\section{Temperature and the product of resistivity and mean free path}

\subsection{Model and question}

A free-electron model of aluminium has an fcc lattice, three conduction electrons per atom and an assumed cubic cell edge $a$ of 0.4~nm. With four atoms per cell, the electron density is $n=12/a^3$, or 187.5~nm$^{-3}$. The lattice is held fixed until the closing paragraph.

Let $e>0$ be the elementary charge, $\rho_0$ the bulk resistivity and $\tau(T)$ a single relaxation time for all states on the spherical Fermi surface. The mean free path is $\lambda=v_{\mathrm F}\tau$, with $v_{\mathrm F}$ the Fermi speed. The product is
\begin{equation}
P=\rho_0\lambda=\frac{\hbar(3\pi^2)^{1/3}}{e^2n^{2/3}},
\label{eq:product}
\end{equation}
which is derived in Section~\ref{sec:mended}. At $T_0$ = 293~K it equals 388~$\Omega\,\mathrm{nm}^2$. Its value at $T_1$ = 400~K is sought.

The resistivity is taken from the Bloch--Gr\"uneisen law. Its premises are Debye phonons in thermal equilibrium, normal electron--phonon processes on a spherical Fermi surface, and no other scattering:
\begin{equation}
\rho_0(T)=C\left(\frac{T}{\Theta}\right)^5
\int_0^{\Theta/T}\frac{t^5\,dt}{(e^t-1)(1-e^{-t})}.
\label{eq:bg}
\end{equation}
Here $C$ is independent of temperature at fixed lattice. The cutoff $\Theta$ is set to the compiled Debye temperature of aluminium, 428~K (Wikipedia, temperature not stated). The resistivity ratio $r=\rho_0(T_1)/\rho_0(T_0)$ is then 1.44.

\subsection{Wrong attempt}

\textbf{This attempt is wrong.} The resistivity rises by the factor $r$ between the two temperatures. The mean free path is taken as a fixed length of the metal,
\begin{equation}
\lambda(T_1)=\lambda(T_0)\qquad\text{(wrong)},
\label{eq:fault}
\end{equation}
so the product inherits the temperature dependence of $\rho_0$:
\begin{equation}
P(T_1)=\rho_0(T_1)\lambda(T_1)=r\,P(T_0)\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The wrong answer is 559~$\Omega\,\mathrm{nm}^2$.

\subsection{Symptom}

Equation~(\ref{eq:product}) can be solved for the density that belongs to a given product. Since $n\propto P^{-3/2}$, the wrong product at $T_1$ corresponds to
\begin{equation}
z'=3\,r^{-3/2}
\label{eq:symptom}
\end{equation}
electrons per atom, which is 1.74. The heated model still has the same cell, the same atoms and three electrons per atom. The wrong answer therefore contradicts the density from which the calculation began.

\subsection{Faulty line}

The fault lies in Eq.~(\ref{eq:fault}). At fixed $n$ the Fermi wave vector and the Fermi speed are fixed, so the resistivity changes through $\tau$. The same $\tau$ sets $\lambda=v_{\mathrm F}\tau$. Because $\rho_0\propto1/\tau$, the line must read
\begin{equation}
\lambda(T_1)=\frac{\lambda(T_0)}{r}.
\label{eq:repair}
\end{equation}
The mean free path at $T_1$ is thus 0.695 times its value at $T_0$.

\subsection{Mended derivation}
\label{sec:mended}

With two spin states for each wave vector, filling a sphere of radius $k_{\mathrm F}$ gives
\begin{equation}
n=\frac{2}{(2\pi)^3}\,\frac{4\pi k_{\mathrm F}^3}{3}
=\frac{k_{\mathrm F}^3}{3\pi^2}.
\label{eq:density}
\end{equation}
The Boltzmann equation is linearised in a uniform, static electric field along $x$, in the relaxation-time approximation. With the energy derivative of the Fermi function replaced by a delta function at the Fermi energy, the conductivity is an integral over the Fermi surface:
\begin{equation}
\sigma=\frac{e^2}{4\pi^3\hbar}\int\frac{\tau v_x^2}{v_{\mathrm F}}\,dS.
\label{eq:surface}
\end{equation}
Let $\theta$ be the angle between the velocity and the field axis. Then $v_x=v_{\mathrm F}\cos\theta$, and $\tau v_{\mathrm F}=\lambda$ leaves the integral as a common factor. The remaining integral of $\cos^2\theta$ over the sphere is $4\pi k_{\mathrm F}^2/3$, so
\begin{equation}
\sigma=\frac{e^2k_{\mathrm F}^2}{3\pi^2\hbar}\,\lambda .
\label{eq:sigma}
\end{equation}
With $\rho_0=1/\sigma$,
\begin{equation}
\rho_0\lambda=\frac{3\pi^2\hbar}{e^2k_{\mathrm F}^2}.
\label{eq:kf}
\end{equation}
Inserting $k_{\mathrm F}=(3\pi^2n)^{1/3}$ from Eq.~(\ref{eq:density}) gives Eq.~(\ref{eq:product}). The relaxation time has cancelled. At fixed density, therefore,
\begin{equation}
P(T_1)=P(T_0),
\label{eq:right}
\end{equation}
and the correct answer at 400~K is again 388~$\Omega\,\mathrm{nm}^2$.

\subsection{Size of the error}

The wrong product exceeds the correct one by
\begin{equation}
\Delta P=(r-1)P(T_0),
\label{eq:error}
\end{equation}
which is 171~$\Omega\,\mathrm{nm}^2$, or 44.0 percent of the correct value. The relative error follows from $\Theta$ and the two temperatures; the absolute error also rests on the assumed cell edge.

The wrong product $r\,P(T_0)$ and the correct product $P(T_0)$ are compared in the figure as functions of the final temperature $T_1$, with $T_0$ = 293~K, $\Theta$ = 428~K and $a$ = 0.4~nm held fixed. The two coincide at $T_1=T_0$; on heating, the wrong product rises steadily while the correct one stays constant, and the gap between them is $\Delta P$.

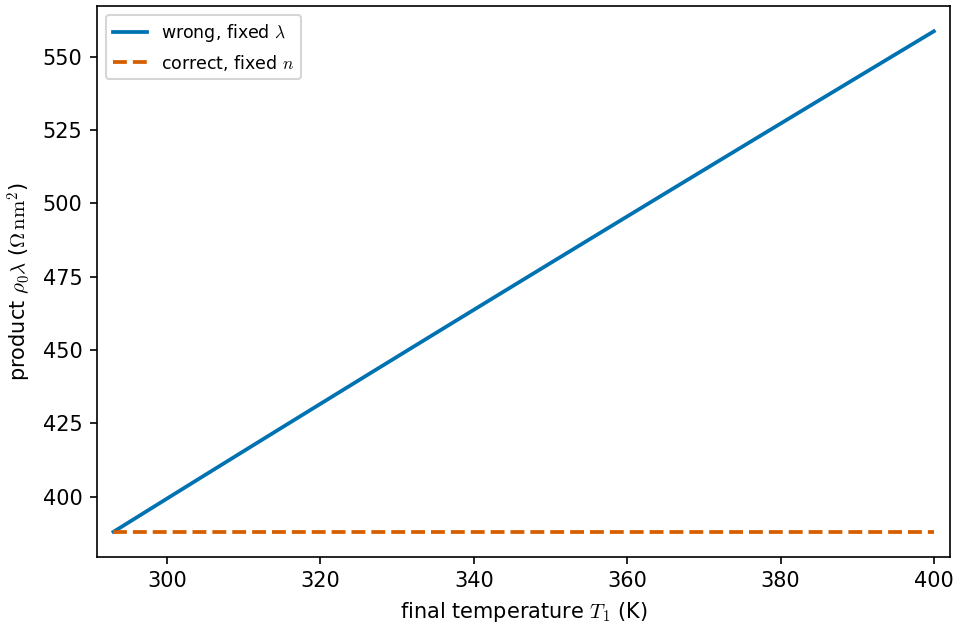

If the lattice is allowed to expand, temperature enters Eq.~(\ref{eq:product}) through $n$. Let the linear expansion coefficient $\alpha$ keep its compiled value at 293~K, 23.1~ppm/K (Kaye and Laby Online), throughout the interval. Three electrons per atom then give $n\propto a^{-3}$ and $P\propto a^2$, hence
\begin{equation}
\frac{P(T_1)}{P(T_0)}=\left[1+\alpha(T_1-T_0)\right]^2 .
\label{eq:expansion}
\end{equation}
The correct product rises by 0.49 percent. This change comes from the diluted electron density, and the scattering rate remains absent from the product.